# Recovering a junction's magnetoresistance from behind a leaky shunt

## The structure and the readings

A model magnetic tunnel junction sits in parallel with a leaky test structure made of identical pinhole links. One link is wired permanently across the junction, and switches add a second, third and fourth. The bare junction therefore cannot be read directly.

Conductance here means current divided by voltage, with every reading taken at the same voltage. The premises are:

- The wires and closed switches have zero resistance, and open switches carry no current.
- Each link has the same conductance $g$, whatever the magnetic state.
- The junction has conductance $G_P$ in its parallel state and $G_{AP}$ in its antiparallel state, and neither depends on the number $n$ of connected links.

The following readings were made up for this exercise and rounded as data are. Here $P_n$ and $A_n$ are the total conductances in the parallel and antiparallel states.

| $n$ | $A_n$ (mS) | $P_n$ (mS) |
|---|---|---|
| 1 | 1.354 | 2.936 |
| 2 | 1.657 | 3.253 |
| 3 | 1.973 | 3.564 |
| 4 | 2.276 | 3.868 |

The errors of the eight readings are taken as independent, with zero mean and a given standard deviation $\sigma$ of 0.004 mS, rounding included.

**Task.** Find $g$, the intrinsic antiparallel resistance $R_{AP}=1/G_{AP}$, and the intrinsic ratio

$$T_0=\frac{R_{AP}-R_P}{R_P}=\frac{G_P-G_{AP}}{G_{AP}},\qquad R_P=\frac{1}{G_P}.$$

## Step 1: What does a shunt do to the ratio?

**Predict:** a shunt $G_s$ adds equally to both conductances. Which part of the ratio changes, the numerator or the denominator?

In the conductance form, the shunt cancels from the numerator and stays in the denominator:

$$T=\frac{(G_P+G_s)-(G_{AP}+G_s)}{G_{AP}+G_s}=\frac{T_0}{1+G_sR_{AP}}.$$

The resistance in this formula is that of the junction alone. If the measured resistance $R'_{AP}=1/(G_{AP}+G_s)$ is used instead, the same result reads

$$T=T_0\,(1-G_sR'_{AP}).$$

## Step 2: Is one pair of readings enough?

**Predict:** can $A_1$ and $P_1$ alone reveal $T_0$?

They cannot. Replace $G_{AP}$ by $G_{AP}+c$, $G_P$ by $G_P+c$, and $G_s$ by $G_s-c$. Both totals stay the same, while $T_0$ changes for any nonzero $c$ because its denominator changes. One pair fixes the difference $G_P-G_{AP}$ but not how the remaining conductance is shared between junction and shunt.

The known link count supplies the missing information:

$$A_n=G_{AP}+ng,\qquad P_n=G_P+ng.$$

These are two lines with a common slope. Their intercepts at $n=0$ belong to the bare junction.

## Step 3: Fit the two lines

Since all readings have the same error, minimise the sum of squared residuals

$$Q=\sum_{n=1}^{4}\left[(A_n-G_{AP}-ng)^2+(P_n-G_P-ng)^2\right].$$

Setting the derivatives with respect to the two intercepts to zero makes each line pass through its mean point. With $\bar n=5/2$,

$$G_{AP}=\bar A-\tfrac52g,\qquad G_P=\bar P-\tfrac52g.$$

Put these into $Q$ and write $u_n=n-\tfrac52$. Then $\sum u_n=0$ and $\sum u_n^2=5$, so $\partial Q/\partial g=0$ gives

$$g=\frac{1}{10}\sum_{n=1}^{4}u_n(A_n+P_n).$$

**Pause and calculate:** find $g$ first, then the intercepts, then $T_0$.

The means are $\bar A$ = 1.8150 mS and $\bar P$ = 3.4053 mS. The fit gives:

- $g$ = 0.3095 mS
- $G_{AP}$ = 1.041 mS
- $G_P$ = 2.632 mS
- $R_{AP}$ = 960.3 Ω
- $T_0$ = 152.7%

The dimensionless strength of one link is $x=gR_{AP}$ = 0.2972. One link therefore multiplies the intrinsic ratio by $1/(1+x)$ = 0.771.

## Step 4: Carry the errors through

**Predict:** $T_0$ depends on $\bar A$, $\bar P$ and $g$. Are the errors of these three quantities correlated?

The two means use different readings, so they are independent of each other. The covariance of either mean with $g$ is proportional to $\sum u_n$, which vanishes. The variances are

$$\operatorname{Var}\bar A=\operatorname{Var}\bar P=\frac{\sigma^2}{4},\qquad \operatorname{Var}g=\frac{2\cdot5\,\sigma^2}{10^2}=\frac{\sigma^2}{10}.$$

The intercept then has

$$\operatorname{Var}G_{AP}=\frac{\sigma^2}{4}+\frac{25}{4}\,\frac{\sigma^2}{10}=\frac78\sigma^2.$$

For the ratio, differentiate $T_0=(\bar P-\bar A)/(\bar A-\tfrac52g)$:

$$\delta T_0=\frac{\delta\bar P-(1+T_0)\,\delta\bar A+\tfrac52T_0\,\delta g}{G_{AP}}.$$

Squaring and averaging gives, to first order in the data errors,

$$\sigma_{T_0}^2=\frac{\sigma^2}{G_{AP}^2}\left[\frac14+\frac{(1+T_0)^2}{4}+\frac{5T_0^2}{8}\right]
=\frac{\sigma^2}{G_{AP}^2}\left[\frac12+\frac{T_0}{2}+\frac{7T_0^2}{8}\right].$$

The same procedure applied to $x=g/(\bar A-\tfrac52g)$ gives

$$\delta x=\frac{(1+\tfrac52x)\,\delta g-x\,\delta\bar A}{G_{AP}},\qquad
\sigma_x^2=\frac{\sigma^2}{G_{AP}^2}\left[\frac{(1+\tfrac52x)^2}{10}+\frac{x^2}{4}\right].$$

Finally, $\delta R_{AP}=-R_{AP}^2\,\delta G_{AP}$. The results with one standard deviation are:

| Quantity | Estimate | Standard deviation |
|---|---|---|
| $g$ (mS) | 0.3095 | 0.0013 |
| $R_{AP}$ (Ω) | 960.3 | 3.5 |
| $T_0$ (%) | 152.7 | 0.7 |
| $x$ | 0.2972 | 0.0022 |

The slope error contributes 44% of the variance of $T_0$. This is the share due to extrapolating from the mean link count to zero links.

## Step 5: Check the fit

The fitted parameters must reproduce the ratios $(P_n-A_n)/A_n$ through $T_0/(1+nx)$:

| $n$ | Ratio from readings (%) | Ratio from fit (%) |
|---|---|---|
| 1 | 116.8 | 117.7 |
| 2 | 96.3 | 95.8 |
| 3 | 80.6 | 80.7 |
| 4 | 69.9 | 69.8 |

Eight readings and three fitted parameters leave five degrees of freedom, so the expected value of $Q/\sigma^2$ is 5. The fit gives 5.7. For Gaussian errors the standard deviation of this quantity is $\sqrt{10}$, and the difference from 5 is smaller than that.

The ratio falls with each added link, by less each time, and the four ratios from the readings lie close to the fitted curve, which meets the intrinsic value $T_0$ at $n=0$. The curve is $T_0/(1+nx)$ with $T_0$ = 152.7% and $x$ = 0.2972 held fixed, drawn as continuous in $n$ although only whole numbers of links can be connected.

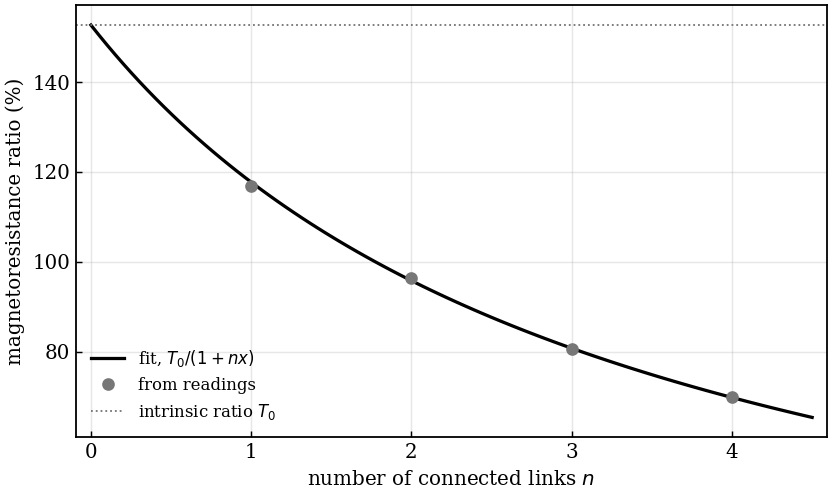

## Step 6: Which shared errors matter?

**Predict:** compare a meter that multiplies every conductance by the same factor with an unnoticed leak $c$ that is present at every $n$. Which one biases $T_0$?

The common factor cancels from $T_0$ and $x$. It does multiply $g$ and divide $R_{AP}$.

The constant leak does not cancel. It raises both fitted intercepts by $c$ and leaves the slope unchanged, so the residuals cannot reveal it. If $G_{AP}$ and $T_0$ denote the fitted values, the junction's true ratio is

$$T_{\text{true}}=\frac{G_P-G_{AP}}{G_{AP}-c}=\frac{T_0}{1-c/G_{AP}}.$$

The bias equals one statistical standard deviation when $T_{\text{true}}=T_0+\sigma_{T_0}$, which requires

$$c=\frac{G_{AP}\,\sigma_{T_0}}{T_0+\sigma_{T_0}}.$$

For these data, $c$ = 0.0047 mS. The quoted error of $T_0$ thus covers random reading errors under the stated premises, while a constant leak needs a separate bound.